# Dilute liquidus slope from the equilibrium segregation coefficient

A solute that freezes into a crystal in a different proportion from the one it has in the melt shifts the temperature at which crystal and melt coexist. For a dilute solute the initial shift is fixed by three quantities: the melting temperature $T_m$ of the pure solvent, its molar latent heat $L$, and the equilibrium segregation coefficient $k$. The relation is

$$
\left.\frac{dT}{dx_l}\right|_{x_l=0}=-\frac{R\,T_m^2}{L}\,(1-k).
$$

The derivation uses the equality of chemical potentials twice. For the solute it gives $k$; for the solvent it gives the temperature.

## 1. Conventions and premises

The solvent is A (silicon) and the solute is B (aluminium). Compositions are mole fractions of B, counted in atoms: $x_l$ in the liquid and $x_s$ in the solid. The superscripts $l$ and $s$ mark the phases, and $R$ is the gas constant. The liquidus is the curve $T(x_l)$ on which the liquid coexists with the solid. The solidus is the same set of temperatures plotted against $x_s$.

The premises are as follows.

1. **Equilibrium.** Solid and liquid are in full equilibrium across a flat interface, at one temperature $T$ and one fixed hydrostatic pressure. Each component then has the same chemical potential in both phases.
2. **Henry's law for the solute.** In each phase,
$$
\mu_B(x,T)=\mu_B^\circ(T)+RT\,[\ln x+g(x,T)],\qquad g(0,T)=0 .
$$
The function $g$ contains the interactions between solute atoms. It is twice continuously differentiable near $x=0$, $T=T_m$, where its values at small negative $x$ are a smooth mathematical continuation. The functions $\mu_B^\circ(T)$ are continuously differentiable.
3. **Melting of the pure solvent.** Pure solid and pure liquid A coexist at $T_m$, with a molar latent heat $L=H^l-H^s>0$ at $T_m$. Their chemical potentials are twice continuously differentiable in $T$ near $T_m$.

The coefficient $\ln x$ with unit prefactor in premise 2 means that B dissolves as single atoms in both phases. The segregation coefficient is defined by the dilute limit along the coexistence curve,

$$
k=\lim_{x_l\to0}\frac{x_s}{x_l}.
$$

## 2. The solvent potential follows from Henry's law

The chemical potentials within one phase are linked by the Gibbs–Duhem relation. At fixed temperature and pressure it reads

$$
(1-x)\frac{\partial\mu_A}{\partial x}+x\frac{\partial\mu_B}{\partial x}=0 .
$$

Premise 2 gives

$$
\frac{\partial\mu_B}{\partial x}=RT\left(\frac1x+\frac{\partial g}{\partial x}\right),
$$

and therefore

$$
\frac{\partial\mu_A}{\partial x}=-RT\left(\frac{1}{1-x}+\frac{x}{1-x}\frac{\partial g}{\partial x}\right).
$$

The singular term $1/x$ has been cancelled by the factor $x$, so this expression can be integrated from the pure solvent at $x=0$. With $\mu_A^*(T)$ as the potential of pure A in that phase,

$$
\mu_A(x,T)=\mu_A^*(T)+RT\,a(x,T),
$$

$$
a(x,T)=\ln(1-x)-\int_0^x\frac{y}{1-y}\,\frac{\partial g(y,T)}{\partial y}\,dy .
$$

The integrand is bounded by a constant times $y$ near $y=0$, because $\partial g/\partial y$ is continuous there. The integral is thus of order $x^2$, and

$$
a(0,T)=0,\qquad \left.\frac{\partial a}{\partial x}\right|_{x=0}=-1 .
$$

To first order in composition, the solute lowers the solvent potential by $RTx$. Solute interactions enter this potential at second order. The statement holds in the solid and in the liquid, each with its own function $g$.

## 3. The solute potential gives the segregation coefficient

Equality of $\mu_B$ in the two phases reads

$$
\mu_B^{\circ s}+RT[\ln x_s+g_s(x_s,T)]
=\mu_B^{\circ l}+RT[\ln x_l+g_l(x_l,T)].
$$

Division by $RT$ and exponentiation give

$$
x_s\,e^{g_s(x_s,T)}=K(T)\,x_l\,e^{g_l(x_l,T)},
\qquad
K(T)=\exp\!\left[\frac{\mu_B^{\circ l}(T)-\mu_B^{\circ s}(T)}{RT}\right].
$$

The left side vanishes at $x_s=0$ and has the derivative $1$ with respect to $x_s$ there. By the implicit function theorem the equation can be solved near the origin for the solid composition, $x_s=S(x_l,T)$. This function has two properties that are needed below:

$$
S(0,T)=0,\qquad \left.\frac{\partial S}{\partial x_l}\right|_{x_l=0}=K(T).
$$

The first follows by inserting $x_l=x_s=0$. The second follows by differentiating both sides with respect to $x_l$ at the origin, where $g_s=g_l=0$. As $x_l\to0$ along the coexistence curve, $T\to T_m$, and the definition of $k$ gives

$$
k=K(T_m).
$$

The temperature dependence of $K$ is retained in this construction. It drops out of the initial slope in step 5 because $S(0,T)=0$ at every temperature near $T_m$.

## 4. The latent heat gives the driving term

Define the difference between the potentials of the pure solvent phases,

$$
D(T)=\mu_A^{*l}(T)-\mu_A^{*s}(T).
$$

For a pure substance the chemical potential is the molar Gibbs energy, so $D=\Delta H-T\Delta S$, where $\Delta$ denotes liquid minus solid. Its temperature derivative at fixed pressure is

$$
D'(T)=-\Delta S(T).
$$

Pure solid and pure liquid coexist at $T_m$, hence $D(T_m)=0$. This condition gives $\Delta S(T_m)=\Delta H(T_m)/T_m=L/T_m$, and

$$
D'(T_m)=-\frac{L}{T_m}.
$$

Just below $T_m$ the difference $D$ is positive: the pure liquid has the higher potential and would freeze. A solute can restore coexistence there if it lowers the potential of A more in the liquid than in the solid.

## 5. The solvent potential gives the liquidus

Insert the results of steps 2 and 3 into the equality of $\mu_A$. The condition for coexistence becomes $F(x_l,T)=0$, with

$$
F(x_l,T)=D(T)+RT\left[a_l(x_l,T)-a_s\big(S(x_l,T),T\big)\right].
$$

The point $x_l=0$, $T=T_m$ satisfies it. The slope of the curve through this point requires the two partial derivatives of $F$.

**Derivative with respect to temperature.** At $x_l=0$ one has $S=0$ for every $T$ near $T_m$, and both functions $a$ vanish. The bracket is therefore zero along the whole line $x_l=0$ and contributes nothing to the temperature derivative:

$$
\left.\frac{\partial F}{\partial T}\right|_{0,T_m}=D'(T_m)=-\frac{L}{T_m}.
$$

**Derivative with respect to composition.** The chain rule, with $\partial a/\partial x=-1$ at zero composition in each phase, gives

$$
\left.\frac{\partial F}{\partial x_l}\right|_{0,T_m}
=RT_m\left[-1-(-1)\,k\right]=-RT_m(1-k).
$$

Since $L>0$, the temperature derivative is nonzero. The implicit function theorem then supplies one smooth curve $T(x_l)$ through the point, with slope

$$
\frac{dT}{dx_l}=-\frac{\partial F/\partial x_l}{\partial F/\partial T}
=-\frac{-RT_m(1-k)}{-L/T_m},
$$

which is the result:

$$
\boxed{\left.\frac{dT}{dx_l}\right|_{x_l=0}=-\frac{R\,T_m^2}{L}\,(1-k)}
$$

Both $R T_m^2$ and $L$ are energies per mole once the factor of one kelvin is separated, so the slope has the unit kelvin per unit mole fraction. Division by 100 converts it to kelvin per atomic percent.

The same balance can be read term by term. At a small undercooling $T_m-T$, the pure liquid lies above the pure solid by $L(T_m-T)/T_m$. The solute lowers the liquid potential by $RT_mx_l$ and the solid potential by $RT_mkx_l$. Coexistence requires

$$
\frac{L}{T_m}(T_m-T)=RT_m(1-k)x_l
$$

to first order, which again gives the boxed slope.

## 6. Consequences for sign, solidus and inference of $k$

**Sign.** For $k<1$ the liquidus falls with added solute. For $k>1$ it rises. For $k=1$ its initial slope is zero, because the solute lowers both solvent potentials equally.

**Solidus.** Along the coexistence curve $dx_s/dx_l=k$ at the origin, and $k>0$ because it is an exponential. The initial solidus slope is therefore

$$
\left.\frac{dT}{dx_s}\right|_{x_s=0}=-\frac{RT_m^2}{L}\,\frac{1-k}{k}.
$$

**Inference of $k$ from a slope.** Let $m=-dT/dx_l$ at zero composition. The result can be inverted to

$$
k=1-\frac{L\,m}{RT_m^2}.
$$

At fixed $L$ and $T_m$, a small relative change of $m$ produces the relative change

$$
\frac{\delta k}{k}=-\frac{1-k}{k}\,\frac{\delta m}{m}.
$$

The factor $(1-k)/k$ grows without bound as $k\to0$. For a strongly rejected solute, the slope thus determines the latent heat far better than it determines $k$: at fixed $T_m$ and $k$, $L=RT_m^2(1-k)/m$ carries the relative error of $m$ with a factor of magnitude $1$.

## 7. A model with interactions and heat capacity

An explicit model shows how the higher-order terms leave the initial slope unchanged. Introduce the reduced quantities

$$
\theta=\frac{T}{T_m},\qquad \Lambda=\frac{L}{RT_m}.
$$

Let the solid be ideal, $g_s=0$, and let the liquid have $g_l=w(x_l^2-2x_l)$ with a constant $w$. The integral in step 2 then gives

$$
a_l=\ln(1-x_l)+w x_l^2 .
$$

Let the solute partition vary with temperature as $K=k\exp[b(1/\theta-1)]$, with constant $b$. Let the liquid and solid solvent differ in molar heat capacity by a constant $qR$. Then $\Delta H=L+qR(T-T_m)$ and $\Delta S=L/T_m+qR\ln(T/T_m)$. The coexistence condition divided by $RT_m$ is

$$
\Lambda(1-\theta)+q(\theta-1-\theta\ln\theta)
+\theta\left[\ln(1-x_l)+w x_l^2-\ln(1-x_s)\right]=0,
$$

$$
x_s=k x_l\exp\!\left[b\left(\frac1\theta-1\right)+w(x_l^2-2x_l)\right].
$$

At $x_l=0$, $\theta=1$, the derivative of the left side of the coexistence condition is $-\Lambda$ with respect to $\theta$ and $-(1-k)$ with respect to $x_l$. The initial slope is $d\theta/dx_l=-(1-k)/\Lambda$, independent of $w$, $b$ and $q$. Multiplication by $T_m$ restores the boxed result.

For $w=b=q=0$ the condition can be solved in closed form. Division by $\theta$ gives $\Lambda(1/\theta-1)=\ln[(1-kx_l)/(1-x_l)]$, and hence

$$
T(x_l)=\frac{T_m}{1+\dfrac{1}{\Lambda}\ln\dfrac{1-kx_l}{1-x_l}} .
$$

The logarithm expands as $(1-k)x_l+\tfrac12(1-k^2)x_l^2+\dots$, so that

$$
\frac{T}{T_m}=1-\frac{1-k}{\Lambda}x_l
+\frac{1-k}{\Lambda}\left[\frac{1-k}{\Lambda}-\frac{1+k}{2}\right]x_l^2+\dots
$$

The linear term is the boxed slope. The quadratic term gives the leading departure from a straight liquidus in this ideal model.

## 8. Numerical illustration: a model of aluminium in silicon

Take a model solvent of silicon's kind with an assumed melting temperature of 1700 K and an assumed latent heat of 50 kJ/mol. The solute stands for aluminium, with an assumed segregation coefficient $k=$ 0.002. The phases follow the ideal model of section 7, with $w=b=q=0$. All values below belong to this model.

The factor without segregation is $RT_m^2/L=$ 480.6 K. Multiplication by $-(1-k)$ gives the initial liquidus slope

$dT/dx_l=$ −479.6 K per unit mole fraction, or −4.796 K per atomic percent.

For a melt with $x_l=$ 0.01, the results are:

| Quantity | Value |
|---|---|
| Solute fraction in the solid, $kx_l$ | 2.00 × 10⁻⁵ |
| Liquidus depression from the initial slope | 4.796 K |
| Liquidus depression from the closed form | 4.807 K |
| Difference, closed form minus linear | 0.0106 K |

The difference is 0.22 percent of the closed-form depression. It is positive because the quadratic coefficient in section 7 is negative for these parameters, so the liquidus bends below its initial tangent.

The liquidus and its initial tangent start together at $T_m$, and the gap between them widens as $x_l$ grows, with the liquidus always the lower of the two. The curves show the closed form of section 7 and the straight line with the boxed slope, both for $T_m=$ 1700 K, $L=$ 50 kJ/mol and $k=$ 0.002.

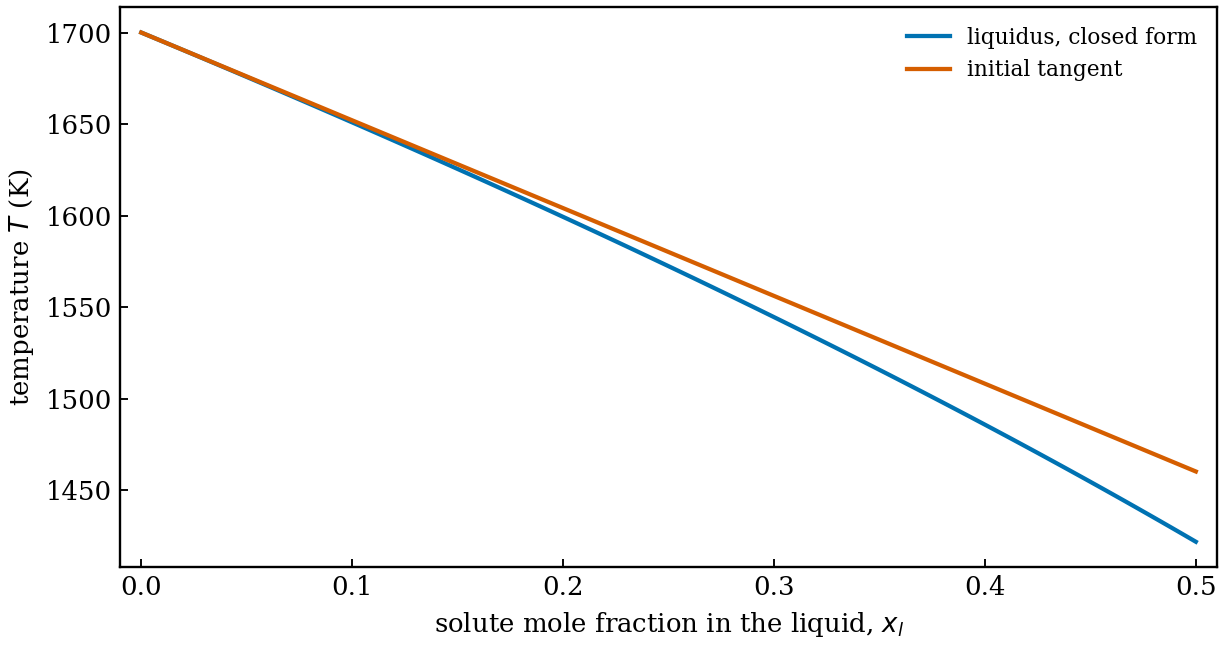

The factor $(1-k)/k$ equals 499. A small relative error in the slope is multiplied by this number when $k$ is inferred from it. 